# Coulomb scattering and atomic collapse of massless Dirac electrons in two dimensions

An electron in a two-dimensional channel with a linear spectrum, moving past a point charge at the origin, is described by the Hamiltonian

$$H=-i\hbar v\,(\sigma_x\partial_x+\sigma_y\partial_y)-\frac{\hbar v a}{r}.\tag{1}$$

Here $v$ is the band velocity, $\sigma_x,\sigma_y,\sigma_z$ are the Pauli matrices, and $a$ is a dimensionless coupling that is positive for a charge that attracts electrons. The premises are a single isotropic cone, no mass term, no interaction between electrons and no screening by free carriers.

The energy $E$ is measured from the Dirac point, where the two halves of the cone meet. We write $\varepsilon=E/\hbar v$ and $k=|\varepsilon|$. The two-component wave function $\Psi$ varies in time as $e^{-iEt/\hbar}$ and carries the current density $v\Psi^\dagger\boldsymbol\sigma\Psi$.

Two symmetries extend the results. First, the surface Hamiltonian $\hbar v(\sigma_xk_y-\sigma_yk_x)$ follows from the kinetic term of (1) by a quarter turn of the spin about $z$. This leaves the potential unchanged, so both forms have the same cross sections. Second, if $\Psi$ solves (1) for $(E,a)$, then $\sigma_x\Psi^*$ solves it for $(-E,-a)$ and carries the same current. A cross section at negative energy is therefore the one at $|E|$ with the sign of $a$ reversed. Problems 1 to 5 take $E>0$.

## Problem 1. Radial equations

Separate the angle, split the radial motion into an outgoing and an incoming part, and define the phase shifts.

**Solution.** In polar coordinates $(r,\theta)$ the off-diagonal elements of $H$ are $-i\hbar v\,e^{\mp i\theta}(\partial_r\mp ir^{-1}\partial_\theta)$, with the upper signs for the upper right element. The angular momentum $-i\partial_\theta+\sigma_z/2$ commutes with $H$ and has the eigenvalues $j=\pm\frac12,\pm\frac32,\dots$ For each $j$, put

$$\Psi=\frac{1}{\sqrt r}\begin{pmatrix}F(r)\,e^{i(j-1/2)\theta}\\ iG(r)\,e^{i(j+1/2)\theta}\end{pmatrix}.$$

Then $H\Psi=E\Psi$ becomes

$$F'=\frac jrF-\Big(\varepsilon+\frac ar\Big)G,\qquad G'=-\frac jrG+\Big(\varepsilon+\frac ar\Big)F.$$

The combinations $u=F+iG$ and $w=F-iG$ obey

$$u'=i\Big(\varepsilon+\frac ar\Big)u+\frac jr\,w,\qquad w'=-i\Big(\varepsilon+\frac ar\Big)w+\frac jr\,u.\tag{2}$$

The radial current density is $v(|u|^2-|w|^2)/2r$, so $u$ is the outgoing part and $w$ the incoming part.

For $a=0$ the regular solution is $F=\sqrt r\,J_{j-1/2}(kr)$, $G=\sqrt r\,J_{j+1/2}(kr)$. The large-argument form of the Bessel functions gives $u/w\to e^{2ikr-i\pi j}$. For $a\ne0$ the terms $\pm ia/r$ in (2) add a phase that grows as $\ln r$. We separate this phase and define the phase shift $\delta_j$ by

$$\frac uw\to S_j\,\exp\big[2i(kr+a\ln 2kr)-i\pi j\big],\qquad S_j=e^{2i\delta_j}.\tag{3}$$

Equations (2) are unchanged when $j$ and $w$ both change sign. Because $j$ is a half-integer, $e^{-i\pi j}$ also changes sign under $j\to-j$. Hence $S_{-j}=S_j$.

## Problem 2. The wave function

Solve (2) for $|a|<\frac12$, with the condition that the potential energy near the origin is finite.

**Solution.** Near the origin $\varepsilon$ drops out against $a/r$. Taking $u$ and $w$ proportional to $r^s$ gives $(s-ia)u=jw$ and $(s+ia)w=ju$. These are compatible if $s^2=j^2-a^2$. For $|a|<\frac12$ the roots are real for every $j$. The potential energy is proportional to $\int(|u|^2+|w|^2)\,dr/r$, and its convergence at the origin selects the positive root,

$$s=\sqrt{j^2-a^2}.$$

Now write $u=r^se^{i\varepsilon r}U(z)$ and $w=r^se^{i\varepsilon r}W(z)$ with $z=-2i\varepsilon r$. Equations (2) turn into

$$zU'+(s-ia)U=jW,\qquad zW'+(s+ia-z)W=jU.$$

Kummer's confluent hypergeometric function $M(p,b,z)$, which equals 1 at $z=0$, satisfies two contiguous relations. With $M_p$ short for $M(p,b,z)$, they read

$$zM_p'+pM_p=pM_{p+1},$$

$$zM_{p+1}'+(b-p-1-z)M_{p+1}=(b-p-1)M_p.$$

Choose $p=s-ia$ and $b=2s+1$, so that $b-p-1=s+ia$. The first relation shows that $U=M_p$ and $W=(p/j)M_{p+1}$ solve the first equation. The second relation, together with $(s-ia)(s+ia)=j^2$, shows that they solve the second. Therefore

$$\begin{aligned}u&=r^se^{i\varepsilon r}\,M(s-ia,\,2s+1,\,-2i\varepsilon r),\\ w&=\frac{s-ia}{j}\,r^se^{i\varepsilon r}\,M(s+1-ia,\,2s+1,\,-2i\varepsilon r).\end{aligned}\tag{4}$$

The substitution did not use the reality of $s$ or $\varepsilon$, so (4) also solves (2) for imaginary $s$ and complex $\varepsilon$.

## Problem 3. The phase shifts

Find $S_j$ for $|a|<\frac12$. Show that it has unit modulus and does not depend on $k$.

**Solution.** For large imaginary $z$, with principal values of the powers,

$$M(p,b,z)\simeq\Gamma(b)\left[\frac{(-z)^{-p}}{\Gamma(b-p)}+\frac{e^z\,z^{p-b}}{\Gamma(p)}\right].$$

In $u$ the second term is smaller than the first by a factor of order $1/kr$. In $w$ the first term is smaller than the second by a factor of the same order. The surviving terms are

$$\begin{aligned}u&\to\frac{\Gamma(1+2s)\,(2i\varepsilon)^{-s}}{\Gamma(1+s+ia)}\,(2i\varepsilon r)^{ia}\,e^{i\varepsilon r},\\ w&\to\frac{\Gamma(1+2s)\,(-2i\varepsilon)^{-s}}{j\,\Gamma(s-ia)}\,(-2i\varepsilon r)^{-ia}\,e^{-i\varepsilon r}.\end{aligned}\tag{5}$$

Set $\varepsilon=k$ and $\pm i=e^{\pm i\pi/2}$. In the ratio $u/w$, the powers with exponent $-s$ give $e^{-i\pi s}$ and those with exponents $\pm ia$ give $(2kr)^{2ia}$. Comparison with (3), and $S_{-j}=S_j$, yield

$$\boxed{\,e^{2i\delta_j}=|j|\,e^{i\pi(|j|-s)}\,\frac{\Gamma(s-ia)}{\Gamma(1+s+ia)}\,}\tag{6}$$

For $a=0$ this equals 1. For real $s$, use $\Gamma(1+s+ia)=(s+ia)\Gamma(s+ia)$. The factor $s+ia$ has modulus $|j|$, and $\Gamma(s\mp ia)$ are complex conjugates, so $|S_j|=1$. The phase itself is

$$\delta_j=\frac\pi2(|j|-s)-h(s),\qquad h(s)=\operatorname{Im}\ln\Gamma(s+ia)+\frac12\arctan\frac as.\tag{7}$$

The wave number has cancelled. Both terms of (1) scale as an inverse length, so the problem contains no length with which $1/k$ could be compared. The energy enters the scattering phases through its sign alone, by the second symmetry stated at the start.

## Problem 4. The transport cross section

The transport cross section $\sigma_{\rm tr}=\int_0^{2\pi}(1-\cos\theta)|f|^2\,d\theta$ weights each deflection by the forward momentum lost. Here $f(\theta)$ is the scattering amplitude, and in two dimensions $\sigma_{\rm tr}$ is a length. Express it through the phase shifts and expand it to third order in $a$.

**Solution.** A plane wave along $x$ has the expansion $e^{ikx}=\sum_m i^mJ_m(kr)e^{im\theta}$. Give each incoming partial wave the weight it has there, with $m=j-\frac12$. Each outgoing wave is then multiplied by $S_j$. The logarithmic phase is common to all $j$ and drops out of the current. The coefficient of the outgoing wave $e^{ikr}/\sqrt r$ is, for $\theta\neq0$,

$$f(\theta)=\frac{1}{\sqrt{2\pi ik}}\sum_j(S_j-1)\,e^{i(j-1/2)\theta},$$

where the series is read as a distribution. Multiplying by $1-e^{i\theta}$ replaces each coefficient $S_j-1$ by $S_j-S_{j-1}$. Since $|1-e^{i\theta}|^2=2(1-\cos\theta)$, Parseval's theorem gives

$$\sigma_{\rm tr}=\frac1{2k}\sum_j|S_j-S_{j-1}|^2.$$

The term that links $j=-\frac12$ to $j=\frac12$ vanishes, and the other terms come in equal pairs. Thus

$$\boxed{\,\sigma_{\rm tr}=\frac{C(a)}{k},\qquad C(a)=4\sum_{j\ge1/2}\sin^2(\delta_{j+1}-\delta_j)\,}\tag{8}$$

By Stirling's formula $\delta_j\simeq-a\ln j$ at large $j$, so the terms of $C$ fall as $4a^2/j^2$ and the sum converges. The phases do not depend on $k$, so $\sigma_{\rm tr}$ is proportional to $1/k$.

For weak coupling and $j>0$, insert $s=j-a^2/2j+O(a^4)$ in (7). With the digamma function $\psi=\Gamma'/\Gamma$,

$$\delta_j=-a\Big[\psi(j)+\frac1{2j}\Big]+\frac{\pi a^2}{4j}+O(a^3).$$

The recurrence $\psi(j+1)=\psi(j)+1/j$ then gives

$$\delta_{j+1}-\delta_j=-\frac a2\Big(\frac1j+\frac1{j+1}\Big)-\frac{\pi a^2}{4}\Big(\frac1j-\frac1{j+1}\Big)+O(a^3).$$

Over the positive half-integers, $\sum j^{-2}=\pi^2/2$ and $\sum 1/[j(j+1)]=2$. It follows that $\sum[1/j+1/(j+1)]^2=\pi^2$, while $\sum[j^{-2}-(j+1)^{-2}]$ telescopes to 4. Squaring the phase difference and summing leads to

$$C(a)=\pi^2a^2+4\pi a^3+O(a^4).\tag{9}$$

The first term is the Born approximation and is even in the charge. The second raises the cross section for attraction and lowers it for repulsion.

## Problem 5. Attraction against repulsion

Prove that $C(a)>C(-a)$ throughout $0<a<\frac12$, and tabulate both.

**Solution.** Write $s_j$ for the exponent belonging to $j>0$. By (7), $\delta_{j+1}-\delta_j=-(P_j+Q_j)$ with

$$P_j=\frac\pi2\big[(j-s_j)-(j+1-s_{j+1})\big],\qquad Q_j=h(s_{j+1})-h(s_j).$$

$P_j$ is even in $a$ and $Q_j$ is odd. The identity $\sin^2(P+Q)-\sin^2(P-Q)=\sin2P\sin2Q$ gives

$$C(a)-C(-a)=4\sum_{j\ge1/2}\sin2P_j\,\sin2Q_j.$$

It suffices to show that $P_j$ and $Q_j$ lie between 0 and $\pi/2$.

The quantity $j-s_j=a^2/(j+s_j)$ is positive, is less than $\frac12$ and decreases with $j$. Hence $0<P_j<\pi/4$ and $1<s_{j+1}-s_j<\frac32$.

For $Q_j$, the partial-fraction series of the digamma function gives

$$h'(s)=\frac{a}{2(s^2+a^2)}+\sum_{l=1}^\infty\frac{a}{(s+l)^2+a^2}.$$

This is positive, so $Q_j>0$. The first term integrates to $\pi/4$ over all positive $s$. The series is less than $a\psi'(1+s)$, a decreasing function of $s$. Its integral over an interval shorter than $\frac32$ is therefore less than $\frac12[\psi(\frac52)-\psi(1)]$ = 0.640, which is below $\pi/4$. So $Q_j<\pi/2$, and every term of the difference is positive.

The plot below shows $C(a)$ and $C(-a)$, summed from (8) with the phases (7), together with the Born term $\pi^2a^2$ for couplings below $\frac12$. The three curves merge at weak coupling. At stronger coupling the cross section for attraction lies well above the Born term and the one for repulsion below it.

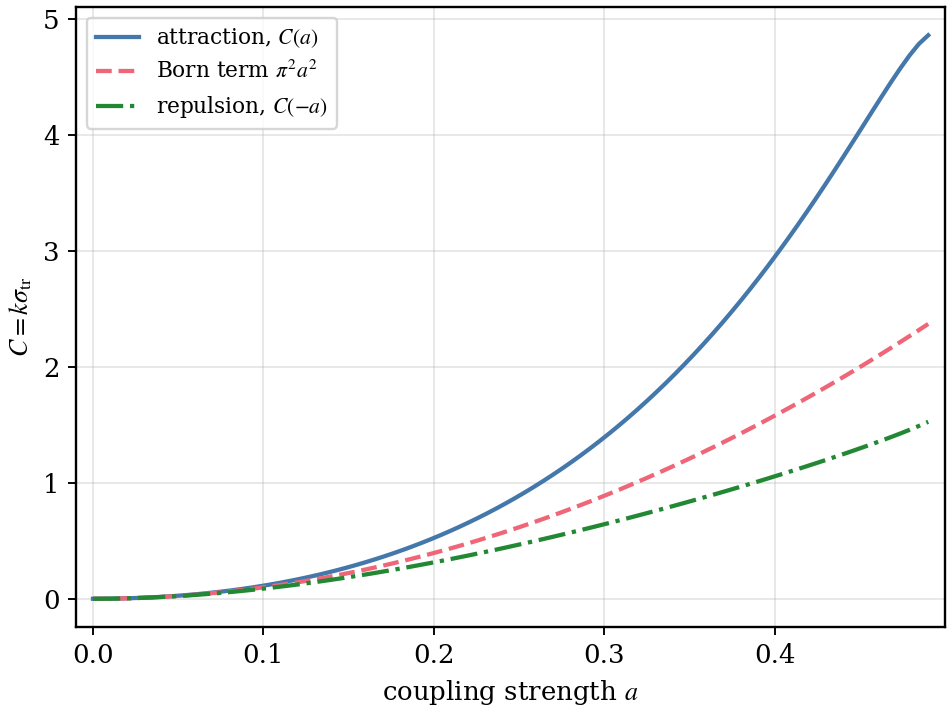

Summing (8) numerically with the phases (7) gives the following values.

| $a$ | Born term $\pi^2a^2$ | Attraction $C(a)$ | Repulsion $C(-a)$ | Ratio |
|---|---|---|---|---|
| 0.1 | 0.0987 | 0.113 | 0.0875 | 1.29 |
| 0.2 | 0.395 | 0.524 | 0.314 | 1.67 |
| 0.3 | 0.888 | 1.39 | 0.643 | 2.17 |
| 0.4 | 1.58 | 2.95 | 1.06 | 2.79 |

## Problem 6. Atomic collapse

Take $\frac12<a<\frac32$. Replace the region $r<r_0$ by a core that absorbs no current and reflects with a phase independent of energy. Find the resonances with $|\varepsilon|r_0\ll1$.

**Solution.** The exponent remains real for $|j|\ge\frac32$. For $j=\pm\frac12$ it becomes imaginary:

$$s=\pm i\gamma,\qquad\gamma=\sqrt{a^2-\tfrac14}.$$

Both solutions $r^{\pm i\gamma}=e^{\pm i\gamma\ln r}$ oscillate without end as $r\to0$, and neither has finite potential energy. This regime is called atomic collapse, and in it the core has to supply the boundary condition. We treat $j=\frac12$. The core is taken to respect the symmetry $(j,w)\to(-j,-w)$, so $j=-\frac12$ has the same resonances.

*The condition at the core.* Add $B$ times the solution (4) with $s=-i\gamma$ to the one with $s=i\gamma$. Define $\lambda=2(a-\gamma)$, so that $1/\lambda=2(a+\gamma)$. For $|\varepsilon|r\ll1$,

$$u=r^{i\gamma}+Br^{-i\gamma},\qquad w=-i\Big(\lambda r^{i\gamma}+\frac B\lambda r^{-i\gamma}\Big).$$

The current is proportional to $|u|^2-|w|^2=(1-\lambda^2)(1-|B|^2/\lambda^2)$. It vanishes for $|B|=\lambda$, so

$$B=\lambda\,e^{i\beta}\,r_0^{2i\gamma}$$

with a real phase $\beta$ that characterises the core. For example, the condition $G(r_0)=0$ means $u=w$ at $r_0$ and gives $\beta=\pi/2+2\arctan\lambda$.

*The condition far away.* A resonance is a solution at complex energy with no incoming wave. Write $\varepsilon=|\varepsilon|e^{i\varphi}$ and continue (5) from $\varphi=0$ through the upper half plane, where the outgoing wave decays with distance. The two contributions to the incoming amplitude in (5) cancel when

$$(-2i\varepsilon r_0)^{2i\gamma}=K,\qquad K=-\frac{e^{-i\beta}}{\lambda}\,\frac{\Gamma(1+2i\gamma)\,\Gamma(-i(a+\gamma))}{\Gamma(1-2i\gamma)\,\Gamma(-i(a-\gamma))}.\tag{10}$$

The left side has modulus $e^{-2\gamma(\varphi-\pi/2)}$ and phase $2\gamma\ln(2|\varepsilon|r_0)$.

*The modulus of (10) fixes the direction in the energy plane.* From $|\Gamma(iy)|^2=\pi/(y\sinh\pi y)$ and $\lambda^2=(a-\gamma)/(a+\gamma)$,

$$|K|^2=\frac{\sinh\pi(a-\gamma)}{\sinh\pi(a+\gamma)}.$$

Solving for the angle gives $\varphi=\pi+\eta$, where

$$\eta=\frac1{4\gamma}\ln\frac{1-e^{-2\pi(a+\gamma)}}{1-e^{-2\pi(a-\gamma)}}.\tag{11}$$

The fraction in the logarithm exceeds 1. It is less than $(a+\gamma)/(a-\gamma)$, because $(1-e^{-y})/y$ decreases with $y$. Hence $0<\eta<\operatorname{arsinh}(2\gamma)/2\gamma<1$.

*The phase of (10) fixes the magnitudes.* It determines $2\gamma\ln(2|\varepsilon|r_0)$ up to a multiple of $2\pi$. With $\arg K$ taken between $-\pi$ and $\pi$,

$$\boxed{\,E_n=-|E_n|\,e^{i\eta},\qquad|E_n|=\frac{\hbar v}{2r_0}\,e^{\arg K/2\gamma}\exp\!\Big(-\frac{\pi n}{\sqrt{a^2-1/4}}\Big)}\tag{12}$$

for integers $n$ large enough that $|E_n|r_0/\hbar v\ll1$.

Since $0<\eta<1$, both the real and the imaginary part of $E_n$ are negative. The resonances of an attractive charge lie below the Dirac point and decay in time, with full width $2|E_n|\sin\eta$. They form a geometric ladder that accumulates at $E=0$. The core parameters $r_0$ and $\beta$ set its overall scale, while the ratio $|E_n/E_{n+1}|=e^{\pi/\gamma}$ and the angle $\eta$ are fixed by $a$.

## Problem 7. A charged defect on the Bi₂Se₃ surface

Model the surface as one cone (1) with an assumed velocity of 5 × 10⁵ m/s, lying between vacuum and a dielectric half-space that is taken to be isotropic. The compiled dielectric constants $\kappa$ of Bi₂Se₃ at 300 K are 113 (static) and 29 (high frequency), with the direction not given (Rakita 2019). A point defect of charge $Ze$ sits in the surface, where $e$ is the elementary charge.

(a) Find $a$ and the critical charge for collapse.

(b) For $Z=\pm1$, find $\sigma_{\rm tr}$ at a Fermi energy of 100 meV above the Dirac point, and the mobility for 10¹² defects per cm².

(c) Find the resonances for $Z$ = 10, using the static constant, an assumed core radius of 1 nm and the assumed condition $G(r_0)=0$ for $j=\frac12$.

**Solution.** All the numbers below rest on the assumed velocity and on the premises of (1), so they are properties of this model.

**(a)** By the method of images, a charge in the interface produces the Coulomb potential of a uniform medium with the mean dielectric constant $(\kappa+1)/2$. Comparison with (1) gives

$$a=\frac{Ze^2}{4\pi\epsilon_0\hbar v}\,\frac{2}{\kappa+1},$$

where $\epsilon_0$ is the vacuum permittivity. The critical charge $Z_c$ is the value of $Z$ at which $a=\frac12$.

With the static constant, a unit charge has $a$ = 0.0768 and $Z_c$ = 6.51. With the high-frequency constant, which leaves out the polarisation of the lattice, $a$ = 0.292 and $Z_c$ = 1.71. A singly charged defect is below the threshold in both cases, so (6) and (8) apply to it. Collapse requires an integer charge of at least 7 with the static constant and at least 2 with the high-frequency one.

**(b)** Take the carriers to be degenerate and the defects, of areal density $N_d$, to scatter independently. The Boltzmann equation then gives the momentum relaxation rate $1/\tau=N_dv\sigma_{\rm tr}$ and the sheet conductivity $e^2v^2D\tau/2$. For one cone the density of states is $D=k/2\pi\hbar v$ and the carrier density is $n_s=k^2/4\pi$, with $k$ the Fermi wave number. Dividing the conductivity by $en_s$ gives the defect-limited mobility

$$\mu=\frac{ev\tau}{\hbar k}=\frac{e}{\hbar N_d\,C(a)}.$$

The $1/k$ law of the cross section has removed the carrier density from the mobility. At the stated Fermi energy $k$ = 0.304 nm⁻¹, and (8) gives:

| Dielectric constant | $Z$ | $C$ | $\sigma_{\rm tr}$ (nm) | $\mu$ (cm²/V s) |
|---|---|---|---|---|
| static | +1 | 0.0644 | 0.212 | 2.36 × 10⁴ |
| static | −1 | 0.0529 | 0.174 | 2.87 × 10⁴ |
| high frequency | +1 | 1.30 | 4.27 | 1170 |
| high frequency | −1 | 0.612 | 2.02 | 2480 |

With the static constant, the Born term of (9) would give 2.61 × 10⁴ cm²/V s for either sign of the charge. The full phase shifts make a positive defect scatter electrons 1.22 times as strongly as a negative one. With the high-frequency constant that factor is 2.12. The larger dielectric constant thus raises the mobility and reduces the difference between donors and acceptors. For a Fermi energy below the Dirac point the two signs exchange roles.

**(c)** The coupling is $a$ = 0.768, within the range of Problem 6, and $\gamma$ = 0.582. Successive resonances differ in energy by the factor $e^{\pi/\gamma}$ = 220. Equation (11) gives $\eta$ = 0.161, so each has a full width of 0.324 times its distance from the Dirac point.

The assumed core has $\beta$ = 2.28 and $\arg K$ = 0.429. For $n=1$, equation (12) gives $|E_1|r_0/\hbar v$ = 0.00328, which meets the premise of small $|\varepsilon|r_0$. This resonance lies 1.07 meV below the Dirac point and has a full width of 0.346 meV. The next lies 0.00485 meV below the Dirac point.